# The axial mass of a wire subband, built step by step

A bulk valley has a mass tensor, and a wire subband has one mass. This guide derives the second from the first and applies the result to a silicon [110] nanowire, where four of the six valleys are tilted to the wire axis. At each **Predict**, stop and commit to an answer before reading on.

**Premises and conventions.**

- One valley is a parabolic ellipsoid. Its wave vector $\mathbf k$ is measured from the valley minimum, and its energy from the valley bottom:
$$E(\mathbf k)=\frac{\hbar^2}{2}\,\mathbf k^{T}W\mathbf k,\qquad W=M^{-1}.$$
- $M$ is the mass tensor, a real symmetric matrix with positive principal values $m_1,m_2,m_3$. $W$ is the inverse-mass tensor.
- The unit vector $\mathbf t$ is the wire axis, with coordinate $x$. The unit vectors $\mathbf n_1,\mathbf n_2$ complete an orthonormal frame, with coordinates $\boldsymbol\rho=(y,z)$.
- The confinement is a real, local potential $V(y,z)$, independent of $x$, that binds the electron in both transverse directions. Hard walls, where the envelope function vanishes, are included.
- Different valleys are not coupled to each other.

## Problem 1. Two candidates for one mass

A valley has its long axis along [100], with longitudinal mass $m_l$ and two equal transverse masses $m_t<m_l$. The wire runs along [110]. Write $W$ and $M$ in the wire frame
$$\mathbf t=\tfrac{1}{\sqrt2}(1,1,0),\quad \mathbf n_1=\tfrac{1}{\sqrt2}(-1,1,0),\quad \mathbf n_2=(0,0,1),$$
and read off two quantities that could serve as the axial mass.

### Solution

In the cubic frame $W=\mathrm{diag}(1/m_l,1/m_t,1/m_t)$. An element in the wire frame is a product such as $\mathbf t^{T}W\mathbf n_1$. This gives
$$W=\begin{pmatrix} w & b & 0\\ b & w & 0\\ 0&0&1/m_t\end{pmatrix},\qquad w=\frac12\left(\frac1{m_t}+\frac1{m_l}\right),\quad b=\frac12\left(\frac1{m_t}-\frac1{m_l}\right).$$

The same products with $M=\mathrm{diag}(m_l,m_t,m_t)$ give
$$M=\begin{pmatrix} \frac{m_l+m_t}{2} & \frac{m_t-m_l}{2} & 0\\ \frac{m_t-m_l}{2} & \frac{m_l+m_t}{2} & 0\\ 0&0&m_t\end{pmatrix}.$$

The first candidate is the reciprocal of the diagonal element of $W$:
$$\frac1w=\frac{2m_lm_t}{m_l+m_t}.$$
It is the mass met in the bulk when $\mathbf k$ points along $\mathbf t$. The second candidate is the diagonal element of $M$:
$$M_{tt}=\frac{m_l+m_t}{2}.$$

They differ because the off-diagonal element $b$ is not zero. Take a model valley with the assumed masses $m_l=$ 0.9 $m_e$ and $m_t=$ 0.2 $m_e$. The candidates are then 0.327 $m_e$ and 0.550 $m_e$.

**Predict.** Which of the two governs motion along the wire? Consider what the walls fix: the transverse wave vector, or the transverse velocity?

## Problem 2. Remove the coupling between axis and cross-section

For a general valley, write the inverse-mass tensor in blocks,
$$W=\begin{pmatrix} w & \mathbf b^{T}\\ \mathbf b & B\end{pmatrix},$$
where $w$ is a number, $\mathbf b$ a two-component column and $B$ a symmetric $2\times2$ matrix. Find how the energy of each subband depends on the axial wave number $k$.

### Solution

The potential does not depend on $x$, so the envelope function can be written
$$\Psi(x,y,z)=e^{ikx}\chi(y,z).$$
Let $\mathbf q=-i\nabla_{\boldsymbol\rho}$ be the transverse wave-vector operator. Then $\chi$ is an eigenfunction of
$$H_k=\frac{\hbar^2}{2}\left[wk^2+2k\,\mathbf b\cdot\mathbf q+\mathbf q^{T}B\mathbf q\right]+V(y,z).$$

The middle term ties the axial motion to the transverse motion. It is linear in $\mathbf q$, and the last term in the bracket is quadratic in $\mathbf q$.

**Predict.** Which algebraic move absorbs a linear term into a quadratic one, and what does it leave behind?

The move is to complete the square. $W$ is positive definite, so its block $B$ is too, and $B^{-1}$ exists. Define the constant vector $\boldsymbol\beta=B^{-1}\mathbf b$. Then
$$\mathbf q^{T}B\mathbf q+2k\,\mathbf b\cdot\mathbf q=(\mathbf q+k\boldsymbol\beta)^{T}B(\mathbf q+k\boldsymbol\beta)-k^2\,\mathbf b^{T}B^{-1}\mathbf b .$$
Expanding the right side confirms this: the cross terms are $2k\,\boldsymbol\beta^{T}B\mathbf q=2k\,\mathbf b\cdot\mathbf q$, and the terms in $k^2$ cancel.

The shift of $\mathbf q$ can be undone by a phase. Set
$$\chi(\boldsymbol\rho)=e^{-ik\boldsymbol\beta\cdot\boldsymbol\rho}\,\varphi(\boldsymbol\rho).$$
Differentiating the phase gives
$$(\mathbf q+k\boldsymbol\beta)\chi=e^{-ik\boldsymbol\beta\cdot\boldsymbol\rho}\,\mathbf q\varphi .$$

**Predict.** Does the phase change the potential term, the normalisation or the boundary condition at a hard wall?

It changes none of them. $V$ multiplies by a function of position, and so does the phase, so the two commute. The phase has modulus one, so $|\chi|=|\varphi|$. For the same reason $\chi$ vanishes at a wall precisely when $\varphi$ does.

The function $\varphi$ therefore satisfies an eigenvalue problem without $k$:
$$\left[\frac{\hbar^2}{2}\mathbf q^{T}B\mathbf q+V(y,z)\right]\varphi_n=\varepsilon_n\varphi_n .$$
The subband energies are
$$E_n(k)=\varepsilon_n+\frac{\hbar^2k^2}{2}\left(w-\mathbf b^{T}B^{-1}\mathbf b\right).$$

The shape of the potential enters through $\varepsilon_n$. The coefficient of $k^2$ contains neither $V$ nor $n$, so all subbands of this valley are parallel parabolas with one common mass:
$$\frac1{m_{\text{wire}}}=w-\mathbf b^{T}B^{-1}\mathbf b .$$

## Problem 3. Recognise the combination

Show that $m_{\text{wire}}$ is a diagonal element of the mass tensor, and write it in terms of the principal masses.

### Solution

**Predict.** The combination uses every element of $W$. Which tensor built from $W$ might hold it as a single entry?

Try the inverse, $M=W^{-1}$. Let its first column, in the wire frame, be $(\mu,\mathbf c)$, with $\mu=M_{tt}$. The first column of the identity $WM=1$ reads
$$w\mu+\mathbf b\cdot\mathbf c=1,\qquad \mathbf b\mu+B\mathbf c=0 .$$
The second equation gives $\mathbf c=-\mu B^{-1}\mathbf b$. Inserting this in the first gives
$$\mu\left(w-\mathbf b^{T}B^{-1}\mathbf b\right)=1 .$$
The bracket is $1/m_{\text{wire}}$, so
$$m_{\text{wire}}=M_{tt}=\mathbf t^{T}M\mathbf t .$$

With unit vectors $\mathbf e_i$ along the principal axes, $M=\sum_i m_i\mathbf e_i\mathbf e_i^{T}$. Let $t_i=\mathbf t\cdot\mathbf e_i$ be the direction cosines of the wire. Then
$$\boxed{\,m_{\text{wire}}=\mathbf t^{T}M\mathbf t=\sum_{i=1}^{3}t_i^2m_i\,}$$

The squares $t_i^2$ add up to one. The wire mass is thus a weighted arithmetic mean of the principal masses, while the bulk candidate $1/w=1/\sum_i(t_i^2/m_i)$ is the weighted harmonic mean.

**Predict.** Can the wire mass be smaller than $1/w$?

It cannot. $B^{-1}$ is positive definite, so $\mathbf b^{T}B^{-1}\mathbf b\ge0$ and $1/m_{\text{wire}}\le w$. Equality holds when $\mathbf b=0$, which means that $\mathbf t$ is an eigenvector of $W$, hence a principal axis of the valley.

The plot below shows both means against the angle between the wire and the long axis of the valley, for the model masses $m_l=$ 0.9 $m_e$ and $m_t=$ 0.2 $m_e$ of Problem 1. The curves meet at the two ends, where the wire lies along a principal axis, and the wire mass is the larger one at every angle between them.

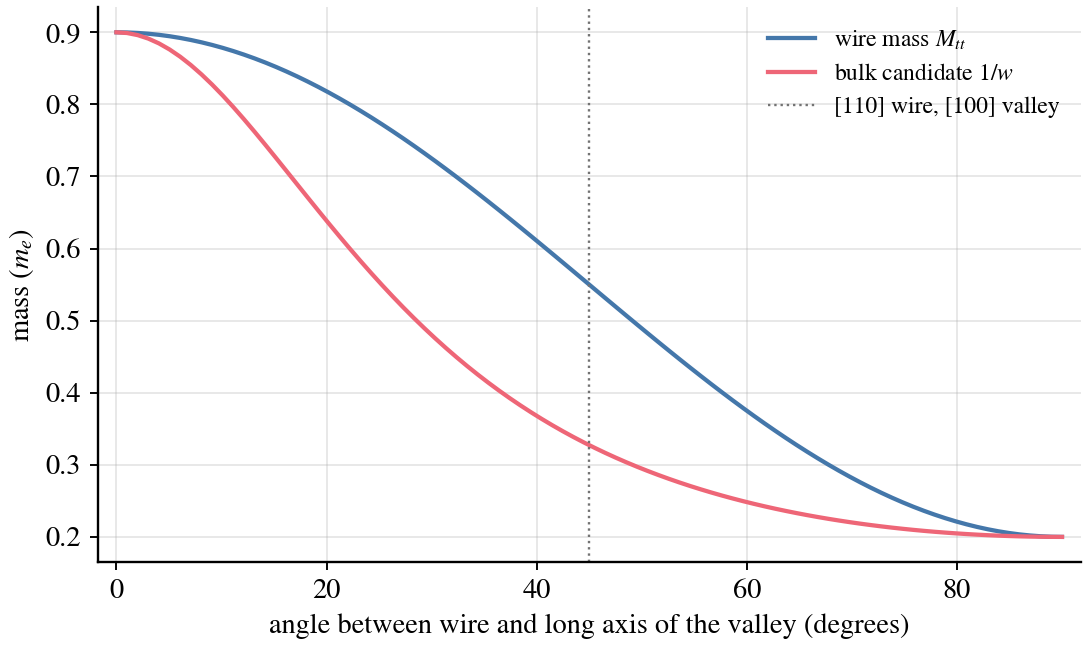

## Problem 4. Read the result from the velocity

Obtain the same mass without completing a square, from the mean velocity of a bound state. Assume that $\boldsymbol\rho\chi$ lies in the domain of $H_k$, so that the commutator below may be evaluated term by term.

### Solution

The velocity operator is
$$\mathbf v=\frac{i}{\hbar}[H,\mathbf r]=\hbar W\hat{\mathbf k},\qquad \hat{\mathbf k}=(k,\mathbf q)\ \text{in the wire frame.}$$

**Predict.** What is the mean transverse velocity in a bound stationary state?

For an eigenstate $\chi$ of $H_k$ with energy $E$,
$$\langle\mathbf v_\perp\rangle=\frac{i}{\hbar}\langle\chi|H_k\boldsymbol\rho-\boldsymbol\rho H_k|\chi\rangle=\frac{i}{\hbar}(E-E)\langle\boldsymbol\rho\rangle=0 .$$
The mean velocity therefore points along the wire: $\langle\mathbf v\rangle=v\,\mathbf t$. Multiply $\langle\mathbf v\rangle=\hbar W\langle\hat{\mathbf k}\rangle$ by $M$:
$$\hbar\langle\hat{\mathbf k}\rangle=v\,M\mathbf t .$$
Its component along $\mathbf t$ is
$$\hbar k=(\mathbf t^{T}M\mathbf t)\,v .$$

The Hellmann–Feynman theorem links this velocity to the subband slope:
$$\frac{dE_n}{dk}=\left\langle\frac{\partial H_k}{\partial k}\right\rangle=\hbar^2\left(wk+\mathbf b\cdot\langle\mathbf q\rangle\right)=\hbar v=\frac{\hbar^2k}{\mathbf t^{T}M\mathbf t}.$$
Integrating over $k$ returns the parabola with the boxed mass.

This answers the question at the end of Problem 1. Confinement sets the mean transverse velocity to zero. The transverse components of $\hbar\langle\hat{\mathbf k}\rangle=vM\mathbf t$ give
$$\langle\mathbf q\rangle=-k\,B^{-1}\mathbf b ,$$
which differs from zero in a tilted valley when $k\neq0$. The candidate $1/w$ belongs to the other condition, $\mathbf q=0$.

## Problem 5. Watch the walls make the electron heavier

Return to the tilted valley of Problem 1. Put hard walls at $y=0$ and $y=a$, and let the potential be a sum of this well and a binding potential in $z$. Treat the coupling $\hbar^2kb\,q_y$ as a perturbation of the lowest subband. Show that transitions to other subbands supply the missing term $-b^2/B_{yy}$, with $B_{yy}=w$ in this valley.

### Solution

In this valley $\mathbf b=(b,0)$ and $B$ is diagonal. The unperturbed problem separates, and the coupling leaves the state in $z$ unchanged. Along $y$,
$$\varphi_n=\sqrt{\frac2a}\sin\frac{n\pi y}{a},\qquad \varepsilon_n=\frac{\hbar^2B_{yy}\pi^2n^2}{2a^2}.$$

**Predict.** Does the coupling contribute in first order?

It does not: $\varphi_1$ is real and vanishes at both walls, so $\langle1|q_y|1\rangle=0$. The second-order energy is
$$E^{(2)}=-\hbar^4k^2b^2\,S,\qquad S=\sum_{n\ne1}\frac{|\langle n|q_y|1\rangle|^2}{\varepsilon_n-\varepsilon_1}.$$

The sum follows from a commutator. With $H_0$ the unperturbed Hamiltonian, $[H_0,y]=-i\hbar^2B_{yy}q_y$. Its matrix element between $n$ and 1 gives
$$\frac{\langle n|q_y|1\rangle}{\varepsilon_n-\varepsilon_1}=\frac{i}{\hbar^2B_{yy}}\langle n|y|1\rangle .$$
The term $n=1$ may be added to the sum because $\langle1|q_y|1\rangle=0$. Completeness then yields
$$S=\frac{i}{\hbar^2B_{yy}}\langle1|q_yy|1\rangle .$$
$S$ is real, so it equals the average of this expression and its complex conjugate:
$$S=\frac{i}{2\hbar^2B_{yy}}\langle1|[q_y,y]|1\rangle=\frac{1}{2\hbar^2B_{yy}},$$
where $[q_y,y]=-i$ was used. Hence
$$E^{(2)}=-\frac{\hbar^2k^2}{2}\,\frac{b^2}{B_{yy}} .$$

Added to $\hbar^2wk^2/2$, this gives the inverse mass
$$w-\frac{b^2}{w}=\frac{w^2-b^2}{w}=\frac{1/(m_lm_t)}{(m_l+m_t)/(2m_lm_t)}=\frac{2}{m_l+m_t}.$$
It is the inverse of $M_{tt}$, as required.

**Predict.** Which excited states carry the correction?

The integral of the sine functions is
$$|\langle n|q_y|1\rangle|=\frac{4n}{a(n^2-1)}\quad(n\text{ even}),$$
and it vanishes for odd $n$. Inserting this in $S=1/(2\hbar^2B_{yy})$ gives a sum that does not depend on the width:
$$\frac{64}{\pi^2}\sum_{n=2,4,\dots}\frac{n^2}{(n^2-1)^3}=1 .$$
The term $n=2$ alone supplies 96.1 percent of the correction. A narrower well raises the energy denominators as $1/a^2$ and the squared matrix elements by the same factor, so the mass keeps its value at every width.

## Problem 6. The valleys of a silicon [110] wire

Model the silicon conduction band by six equivalent $\Delta$ valleys whose long axes lie along $\pm[100]$, $\pm[010]$ and $\pm[001]$. Find the axial mass in each valley for a [110] wire, with the assumed masses of Problem 1.

### Solution

Let $\mathbf a$ be a unit vector along the long axis of a valley. The weight of $m_l$ is $(\mathbf t\cdot\mathbf a)^2$, and the two transverse axes share the rest. The boxed result becomes
$$m_{\text{wire}}=m_t+(m_l-m_t)(\mathbf t\cdot\mathbf a)^2 .$$

**Predict.** How many different masses will the six valleys show?

For the four tilted valleys $(\mathbf t\cdot\mathbf a)^2=1/2$. For the pair along $\pm[001]$ it is zero. There are two masses:

| Long axis | Valleys | Axial mass | Value in $m_e$ | $1/w$ in $m_e$ |
|---|---|---|---|---|
| $\pm[100],\ \pm[010]$ | 4 | $(m_l+m_t)/2$ | 0.550 | 0.327 |
| $\pm[001]$ | 2 | $m_t$ | 0.2 | 0.2 |

The valleys along [100] and [010] have opposite signs of $b$ and the same $w$ and $B$. The wire mass contains $b^2$, so the sign drops out.

In the tilted valleys the ratio of the wire mass to the bulk candidate is
$$\frac{M_{tt}}{1/w}=\frac{(m_l+m_t)^2}{4m_lm_t},$$
which is 1.68 in this model. In the $\pm[001]$ pair the wire lies along a principal axis, and the two candidates agree.

## Problem 7. Fill the four tilted valleys

The wire has a rectangular cross-section with hard walls: width $a=$ 4 nm along $[\bar110]$ and height $h=$ 8 nm along [001]. It holds a line density $N=$ 1 per nm of independent electrons at zero temperature. Show that they occupy the lowest subband of the four tilted valleys, and find the Fermi energy above its bottom.

### Solution

**Predict.** Does the axial mass decide which valleys lie lowest?

It does not. The subband bottoms $\varepsilon_n$ come from the transverse block $B$. With one half-wave along each side, the tilted valleys (T) and the $\pm[001]$ pair (U) have
$$\varepsilon_T=\frac{\pi^2\hbar^2}{2}\left(\frac{w}{a^2}+\frac{1}{m_th^2}\right),\qquad \varepsilon_U=\frac{\pi^2\hbar^2}{2}\left(\frac{1}{m_ta^2}+\frac{1}{m_lh^2}\right).$$
Their difference is
$$\varepsilon_U-\varepsilon_T=\frac{\pi^2\hbar^2}{2}\left(\frac1{m_t}-\frac1{m_l}\right)\left(\frac1{2a^2}-\frac1{h^2}\right).$$
Since $m_l>m_t$, the tilted valleys lie lower when $h>\sqrt2\,a$. The given section meets this condition. The bottoms are at 101 meV and 124 meV, a separation of 22.8 meV.

Next count the states. In each valley $k$ runs from $-k_F$ to $k_F$, with $1/(2\pi)$ states per unit length and unit $k$. Four valleys and two spins give
$$N=4\cdot2\cdot\frac{2k_F}{2\pi}=\frac{8k_F}{\pi},\qquad k_F=\frac{\pi N}{8}.$$

**Predict.** Which mass turns $k_F$ into an energy?

The motion is along the wire, so it is $\mathbf t^{T}M\mathbf t$:
$$E_F-\varepsilon_T=\frac{\hbar^2k_F^2}{2m_{\text{wire}}}=\frac{\hbar^2}{m_l+m_t}\left(\frac{\pi N}{8}\right)^2 .$$
The model gives $k_F=$ 0.393 per nm and a Fermi energy 10.7 meV above the subband bottom.

This is below the separation from the $\pm[001]$ pair. It is also below the next tilted subbands, which lie $3\pi^2\hbar^2/(2m_th^2)=$ 88.1 meV and $3\pi^2\hbar^2w/(2a^2)=$ 215 meV above the lowest one. The assumed occupation is therefore consistent.

Using $1/w$ in place of the wire mass would give 18.0 meV, too large by the factor 1.68 found in Problem 6. The correct mass for the four tilted valleys of the [110] wire is
$$m_{\text{wire}}=\frac{m_l+m_t}{2}=\text{the diagonal element of }M\text{ along the wire.}$$